**Problem.** In a local-moment alloy treated in the CPA, replace a continuum of moment directions $\mathbf e$ by the smallest equally weighted set in the figure. Do this for (i) a full sphere without spin-orbit coupling, (ii) a full sphere and (iii) a uniform ring in the $x$-$z$ plane, both with coupling $\xi\,\boldsymbol\sigma\cdot\mathbf L$ to first order for a $p$ shell in a fixed, spherical, spin-independent cavity.

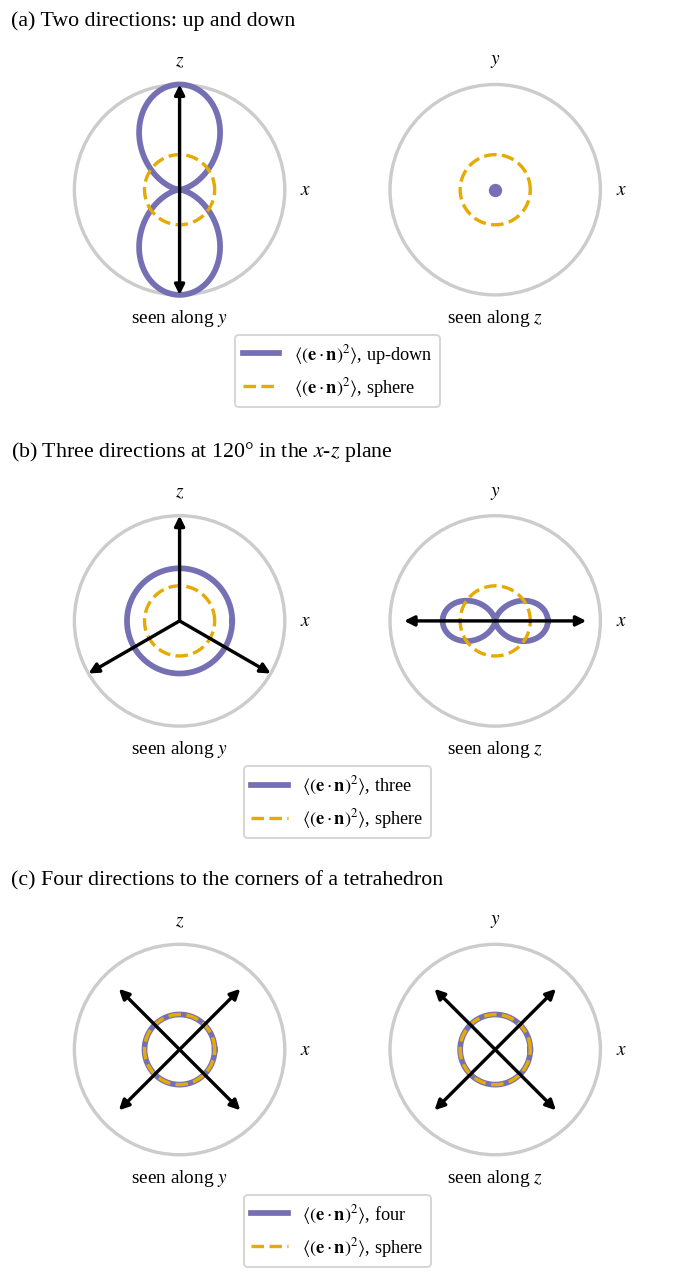

**Solution.** Without coupling, the site scattering matrix is $\tau=\alpha+\beta\,\boldsymbol\sigma\cdot\mathbf e$. Its average needs only $\langle\mathbf e\rangle=0$. The arrows cancel in every panel, so (i) takes the cheapest set, (a).

The coupling brings in $\langle\tau\sigma_i\tau\rangle$, which is quadratic in $\mathbf e$. Along the axes drawn,

$$\langle\tau\sigma_i\tau\rangle=\left[\alpha^2+(2q_i-1)\beta^2\right]\sigma_i,\qquad q_i=\langle e_i^2\rangle,$$

where $q_i$ is the purple curve's radius along axis $i$, with the grey circle as 1.

For (ii), purple must follow the dashed curve in both views. Only (c) does so, giving $\alpha^2-\beta^2/3$ on every axis.

For (iii), the ring requires $q_y=0$ and $q_x=q_z$. Set (b) meets both conditions. Read its radius in the left view and insert it: the $\beta^2$ term disappears for $\sigma_x$ and $\sigma_z$, while $\sigma_y$ keeps $\alpha^2-\beta^2$.

**Answer.** (i) a, (ii) c, (iii) b.